In a ferroelectric hafnia-like crystal, the screw axis along $c$ and time reversal pair the phonons on the zone face $k_z=\pi/c$. A field along $a$ breaks the screw symmetry; a wave-vector offset $\pi/L$ along $c$ leaves the face. Either can split a pair. The map compares their linear splitting scales, from a model with springs not fitted to hafnia. Here $L$ only labels the offset: a real film resolves wave vectors to about $\pi/L$, and its surfaces also break the screw symmetry.

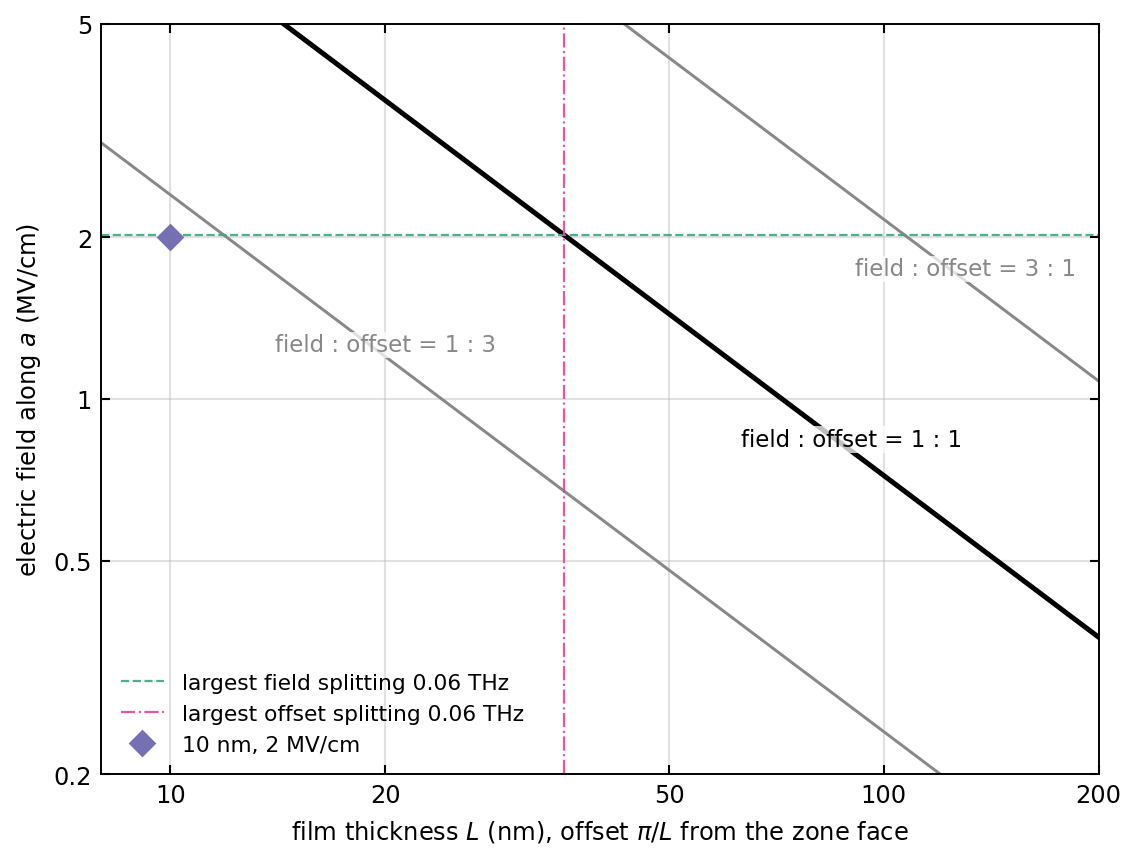

**1. At the diamond, which cause dominates in the model, and what $L$ would balance them at the same field?**

The diamond lies below the lower grey line, so the offset scale is more than three times the field scale. Move right to the black line: balance comes near $L=36$ nm. Since the offset scale varies as $1/L$, the ratio at the diamond is about $10/36\approx0.28$. This is approximate: at 10 nm the linear law is at least 9% too high for the lowest pair, which sets the offset scale.

**2. The model's ionic susceptibility is about 7; hafnia's is usually near 20. Could this reverse the answer?**

Yes, it could. If the field splitting grows in proportion to the susceptibility, it rises by $20/7\approx2.9$, and the ratio becomes about 0.8. Two corrections can close the remaining gap. Tension in the stretched springs raises the model's field splitting to about 0.07 THz, or 0.20 THz after scaling. The largest offset splitting computed without the linear law is also about 0.20 THz. The order is therefore undecided.

**3. Where the two coloured lines cross, what splitting would both causes produce together?**

Not necessarily the sum. Within one isolated pair, each perturbation shifts the two frequencies oppositely, and its $2\times2$ matrix acts like a vector whose length is the splitting. If $f$ and $o$ are the separate field and offset splittings, the total $s$ obeys

$$s^2=f^2+o^2+2fo\cos\theta,$$

where $\theta$ is the angle between the vectors. For two equal contributions of 0.06 THz, $s$ can lie anywhere from 0 to 0.12 THz. One measured splitting therefore cannot identify its cause.

**4. Plan a calculation that can.**

Follow one isolated pair in a bulk crystal at a fixed, signed offset. Compute its splitting for fields $+E$ and $-E$ along $a$, without switching the polarization. Reversing the field reverses its vector, so averaging the squares removes the unknown angle:

$$\frac{s^2(+E)+s^2(-E)}{2}=f^2+o^2.$$

Now halve $E$, a vertical move down the map, and repeat. In the linear regime the average becomes $f^2/4+o^2$:

- field alone: it falls to one quarter;
- offset alone: it stays constant;
- equal contributions at the start: it falls to $5/8$.

Several fields give a straight line against $E^2$, with intercept $o^2$. Use the chosen pair's own $f$ and $o$: the map combines the largest field splitting among the pairs with the offset slope of the lowest pair, so its balance line is only a starting guide.